# Fluorine yield of a stepwise dissociation chain in a stirred reactor

## 1. The chain and the premises

Electron impact strips a feed molecule of its fluorine one atom at a time. For CF$_4$ the chain is

$$\mathrm{CF_4}\to\mathrm{CF_3}\to\mathrm{CF_2}\to\mathrm{CF}\to\mathrm{C},$$

with one F atom released at each arrow. The derivation treats a chain of $m$ such steps, where $m$ is a positive integer; stripping CF$_4$ to C means $m=4$. The label $j$ counts the F atoms a molecule has already lost, so $j=0$ is the feed molecule and $j=m$ is the bare end product.

The premises are these.

1. **Stirred reactor.** The densities are uniform over the plasma volume $V$. Gas leaves at the volumetric rate $S$, measured at reactor conditions, and the outflow has the composition of the reactor.
2. **One residence time.** Every species leaves with the same frequency $1/\tau$, where $\tau=V/S$.
3. **Equal steps.** Every species with $j<m$ loses one F atom with the same frequency $K$. The end product $j=m$ releases none.
4. **No return and no other sink.** Fragments do not recombine with F, and neither F nor the fragments are lost to surfaces or to other reactions. Outflow is their sole removal from the reactor.
5. **Steady state.** The feed enters at a constant rate of $\Phi$ molecules per unit time, $K$ and $\tau$ hold their steady values, and all densities are constant in time.

The quantity sought is the yield $Y$, the mean number of F atoms released per feed molecule. In steady state it is the rate at which F atoms are released in the whole reactor, divided by $\Phi$. Section 5 confirms that this ratio equals the average over the molecules that leave.

> **Predict.** Two frequencies enter the problem, $K$ and $1/\tau$. On what combination of them can $Y$ depend?

The yield is a pure number, and so is $m$. The balances below are linear in the densities, so $\Phi$ multiplies every density and cancels from the ratio. What remains is the dimensionless product

$$x=K\tau .$$

It is the mean number of dissociation events that a molecule would undergo during its stay if the chain had no end.

## 2. Writing the balances

Let $n_j$ be the density of species $j$.

> **Predict.** The feed molecule has one source and two losses. Write its balance before reading on.

Molecules with $j=0$ arrive with the feed, leave with the outflow, and disappear by dissociation:

$$V\frac{dn_0}{dt}=\Phi-Sn_0-KVn_0 .$$

An intermediate, $1\le j\le m-1$, is made by dissociation of its predecessor and has the same two losses:

$$V\frac{dn_j}{dt}=KVn_{j-1}-Sn_j-KVn_j .$$

The end product is made in the same way, but by premise 3 it has no dissociation loss:

$$V\frac{dn_m}{dt}=KVn_{m-1}-Sn_m .$$

For $m=1$ there are no intermediates, and the first and last balances suffice.

Now set the time derivatives to zero and divide each equation by $S$. Since $KV/S=K\tau=x$, the balances become

$$(1+x)\,n_0=n_f,\qquad (1+x)\,n_j=x\,n_{j-1},\qquad n_m=x\,n_{m-1},$$

with the abbreviation

$$n_f=\frac{\Phi}{S}=\frac{\Phi\tau}{V}.$$

Setting $x=0$ in the first equation shows what $n_f$ means: it is the density the feed gas would have at the same $\Phi$ and $S$ without dissociation.

## 3. Solving down the chain

> **Predict.** Each intermediate density is a fixed multiple of the one before it. What kind of sequence do the densities form?

They form a geometric sequence. Its ratio is

$$p=\frac{x}{1+x}=\frac{K\tau}{1+K\tau}.$$

Two identities follow at once from this definition:

$$1-p=\frac{1}{1+x},\qquad x(1-p)=p .$$

The first balance gives $n_0=(1-p)\,n_f$. Each further step multiplies by $p$, so

$$n_j=(1-p)\,p^{\,j}\,n_f\qquad (0\le j\le m-1).$$

The end product breaks the pattern, because its balance has the factor $x$ in place of $p$:

$$n_m=x\,n_{m-1}=x(1-p)\,p^{\,m-1}n_f=p^{\,m}n_f .$$

The last equality uses $x(1-p)=p$.

> **Predict.** No carbon is created or lost inside the reactor. What must the densities of all carbon-bearing species add up to?

Adding all the steady balances cancels every dissociation term, because each molecule lost by species $j$ is gained by species $j+1$. What remains is $\Phi=S\sum_j n_j$, so the sum must be $n_f$. The solution satisfies this:

$$\sum_{j=0}^{m}\frac{n_j}{n_f}=(1-p)\frac{1-p^{\,m}}{1-p}+p^{\,m}=1 .$$

The ratios $n_j/n_f$ are therefore the fractions of the carbon found in each species. By premise 1 they are also the fractions of the carbon outflow.

## 4. The yield

> **Predict.** Which species release fluorine, and with what frequency? Use the carbon sum to avoid a new summation.

All species except the end product release F, each with frequency $K$. The total release rate is

$$KV\sum_{j=0}^{m-1}n_j .$$

Divide by $\Phi=n_fV/\tau$:

$$Y=K\tau\sum_{j=0}^{m-1}\frac{n_j}{n_f}.$$

The carbon sum says that the species with $j<m$ together hold the fraction $1-p^{\,m}$. Hence

$$\boxed{\,Y=K\tau\left[1-\left(\frac{K\tau}{1+K\tau}\right)^{m}\right]\,}$$

The two factors have separate meanings. The first, $K\tau$, is the mean number of events for an endless chain. The bracket is the fraction of the carbon that still carries fluorine and can therefore release it.

The density of F atoms follows from their own balance. Production at the rate $Y\Phi$ equals outflow at the rate $Sn_F$, so

$$n_F=\frac{Y\Phi}{S}=Y\,n_f .$$

## 5. Counting what leaves

The yield was defined through a release rate. It should agree with a count made at the exit, where a molecule of type $j$ has left $j$ free F atoms behind it.

> **Predict.** Which weighted sum of the fractions $n_j/n_f$ gives the mean number of F atoms lost per molecule?

It is $\sum_j j\,n_j/n_f$. To evaluate it, rewrite the steady balances for $j\ge1$ as

$$n_j=x\,(n_{j-1}-n_j)\quad(1\le j\le m-1),\qquad n_m=x\,n_{m-1}.$$

Multiply each by $j$ and add:

$$\sum_{j=1}^{m}j\,n_j=x\left[\sum_{j=1}^{m}j\,n_{j-1}-\sum_{j=1}^{m-1}j\,n_j\right].$$

In the first sum on the right, shift the index by one, so that it becomes $\sum_{j=0}^{m-1}(j+1)n_j$. The second sum may start at $j=0$, since that term vanishes. The difference leaves one copy of each density:

$$\sum_{j=1}^{m}j\,n_j=x\sum_{j=0}^{m-1}n_j .$$

Division by $n_f$ turns the right side into the expression for $Y$ in Section 4. The count at the exit and the release rate in the volume give the same yield.

## 6. The same result from one molecule's history

The formula can also be reached without densities, by following a single feed molecule. At every stage before the last, two events compete: dissociation with frequency $K$ and departure with frequency $1/\tau$.

> **Predict.** What is the probability that dissociation comes first?

The probability that neither event has happened by time $t$ is $e^{-Kt}e^{-t/\tau}$. Dissociation then occurs in the next interval $dt$ with probability $K\,dt$. Integrating over all times gives

$$\int_0^\infty K\,e^{-(K+1/\tau)t}\,dt=\frac{K}{K+1/\tau}=\frac{K\tau}{1+K\tau}=p .$$

The ratio $p$ of the density sequence is thus the probability of winning one such race.

After a dissociation the fragment faces the same two frequencies. Neither depends on how long the molecule has already been in the reactor, so the next race is independent of the previous one and has the same odds. Let $N$ be the number of F atoms released before departure. Reaching at least $j$ releases requires $j$ wins in succession:

$$P(N\ge j)=p^{\,j}\qquad(1\le j\le m).$$

> **Predict.** How can the mean of $N$ be found from these probabilities alone?

Write $N$ as a sum of $m$ indicators, the $j$th being 1 if $N\ge j$ and 0 otherwise. The mean of each indicator is its probability, so

$$Y=\sum_{j=1}^{m}P(N\ge j)=\sum_{j=1}^{m}p^{\,j}=\frac{p}{1-p}\,(1-p^{\,m})=x\,(1-p^{\,m}),$$

where $p/(1-p)=x$ follows from $x(1-p)=p$. This is the boxed result. The form $Y=p+p^2+\dots+p^m$ shows the contribution of each step: the $j$th F atom is released by the fraction $p^{\,j}$ of the feed molecules.

## 7. Weak and strong dissociation

> **Predict.** For small $x$, does the end of the chain matter? For large $x$, what value must $Y$ approach?

**Weak dissociation.** When $x\to0$, $p^{\,m}=x^m(1+x)^{-m}=x^m+O(x^{m+1})$. The yield becomes

$$Y=x-x^{m+1}+O(x^{m+2}).$$

The length of the chain first appears in the term of order $x^{m+1}$. For $m\ge2$ there is no term in $x^2$. The sum over steps shows why: the first step contributes $p=x-x^2+\dots$, the second contributes $p^2=x^2-\dots$, and the quadratic terms cancel. The feed molecules already consumed are replaced, as sources of F, by their fragments.

**Strong dissociation.** When $x\to\infty$, $p\to1$, and each of the $m$ terms in the sum tends to 1. The yield therefore approaches $m$, the full fluorine content of the chain. For the approach, write $p=(1+1/x)^{-1}$, so that

$$1-p^{\,j}=\frac{j}{x}+O\!\left(\frac1{x^2}\right).$$

Summing the shortfalls of all steps gives

$$m-Y=\sum_{j=1}^{m}(1-p^{\,j})=\frac{m(m+1)}{2x}+O\!\left(\frac1{x^2}\right).$$

Later steps contribute more to the shortfall, because a molecule must have won all earlier races to reach them.

## 8. Diminishing returns

> **Predict.** If $x$ is raised in equal increments, do the gains in $Y$ grow, stay equal or shrink?

Differentiate $Y=x(1-p^{\,m})$. From $p=x/(1+x)$,

$$\frac{dp}{dx}=\frac{1}{(1+x)^2}=(1-p)^2 .$$

The product rule and $x(1-p)=p$ give

$$\frac{dY}{dx}=1-p^{\,m}-m\,x\,p^{\,m-1}(1-p)^2=1-p^{\,m}\left[1+m(1-p)\right].$$

This slope is positive, because $Y=\sum_j p^{\,j}$ and $p$ increases with $x$. To see how the slope changes, differentiate once more. The derivative of $p^{\,m}[1+m(1-p)]$ with respect to $p$ is

$$m\,p^{\,m-1}\left[1+m(1-p)\right]-m\,p^{\,m}=m(m+1)\,p^{\,m-1}(1-p).$$

Multiplication by $dp/dx$ and the minus sign yield

$$\frac{d^2Y}{dx^2}=-m(m+1)\,p^{\,m-1}(1-p)^3<0\qquad(x>0).$$

The gains shrink. Each further increment of $K\tau$ releases less fluorine than the one before.

If the steps are driven by electrons of density $n_e$ with a common rate coefficient $k$, then $K=kn_e$ and $x=kn_e\tau$. Doubling $n_e$ at fixed $k$ and $\tau$, or doubling $\tau$ at fixed $k$ and $n_e$, gives the same $Y$. The F density differs between the two cases. Since $n_F=Y\Phi\tau/V$, the longer residence time at fixed $\Phi$ and $V$ gives twice the F density that the higher electron density gives.

## 9. Released fluorine and bare carbon

> **Predict.** Suppose a stated fraction of the fluorine has been released. Is the fraction of carbon stripped bare larger or smaller than that?

The released fraction of the fluorine is $Y/m$, the average of $p,p^2,\dots,p^m$. The bare fraction of the carbon is $p^{\,m}$, the last of these numbers. For $0<p<1$ and $m\ge2$ the last is the smallest, so

$$p^{\,m}<\frac{Y}{m}.$$

The bare fraction is smaller, because partly stripped molecules contribute to the released fluorine but not to the bare carbon.

To obtain a chosen bare fraction $c$, with $0<c<1$, set $p^{\,m}=c$ and solve $p=x/(1+x)$ for $x$:

$$K\tau=\frac{c^{1/m}}{1-c^{1/m}} .$$

## 10. Numerical illustration: CF$_4$ stripped to C

Take a model reactor of volume 0.03 m$^3$, pumped at 0.3 m$^3$/s and fed with 2 × 10¹⁹ CF$_4$ molecules per second. High power density is represented by an assumed electron density of 2 × 10¹¹ cm$^{-3}$. All four steps share an assumed rate coefficient of 10⁻⁹ cm$^3$/s. The results belong to this model.

The residence time is $\tau=V/S=$ 0.100 s, and the dissociation frequency is $K=kn_e=$ 200 s$^{-1}$. Their product is $K\tau=$ 20, and the probability of winning one race is $p=$ 0.9524.

> **Predict.** With these odds at each of four steps, which carbon species dominates the outflow?

The fractions $(1-p)p^{\,j}$ for $j<4$ and $p^4$ for $j=4$ are:

| Species | F atoms lost, $j$ | Fraction of carbon outflow |
|---|---|---|
| CF$_4$ | 0 | 0.0476 |
| CF$_3$ | 1 | 0.0454 |
| CF$_2$ | 2 | 0.0432 |
| CF | 3 | 0.0411 |
| C | 4 | 0.8227 |

Bare carbon has the largest share. The boxed formula with $m=4$ gives

$$Y=K\tau\,(1-p^4),$$

which evaluates to **3.55 F atoms per CF$_4$ molecule**. The released fraction of the fluorine is $Y/4=$ 0.886, larger than the bare-carbon fraction in the table, as Section 9 requires.

The released fraction of the fluorine, $Y/4$, is compared with the bare fraction of the carbon, $p^4$, as $K\tau$ varies at fixed $m=4$. The fluorine curve rises first and stays above the carbon curve, and the two close up only in strong dissociation, where both approach 1. The vertical line marks the model reactor at $K\tau=$ 20.

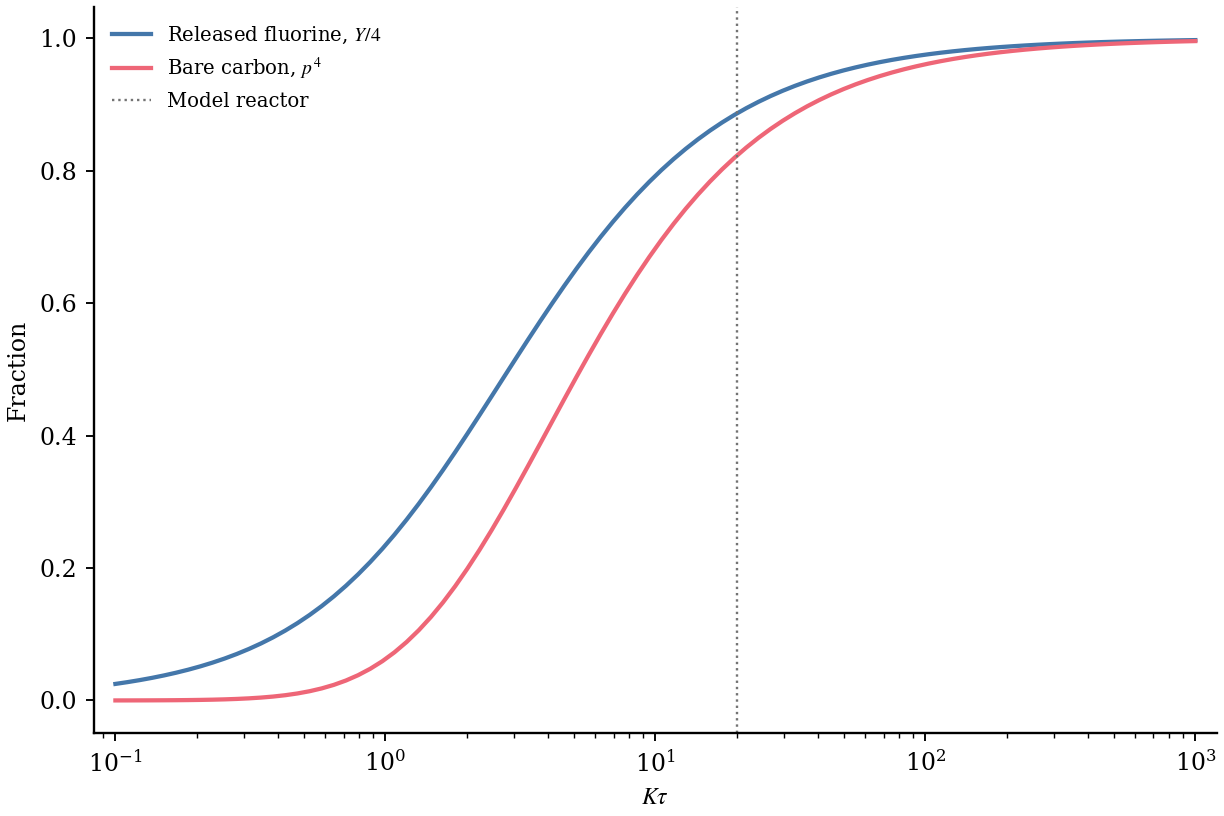

The reactor delivers $Y\Phi=$ 7.09 × 10¹⁹ F atoms per second to the outflow, and the steady F density is $n_F=Y\Phi/S=$ 2.36 × 10¹⁴ cm$^{-3}$.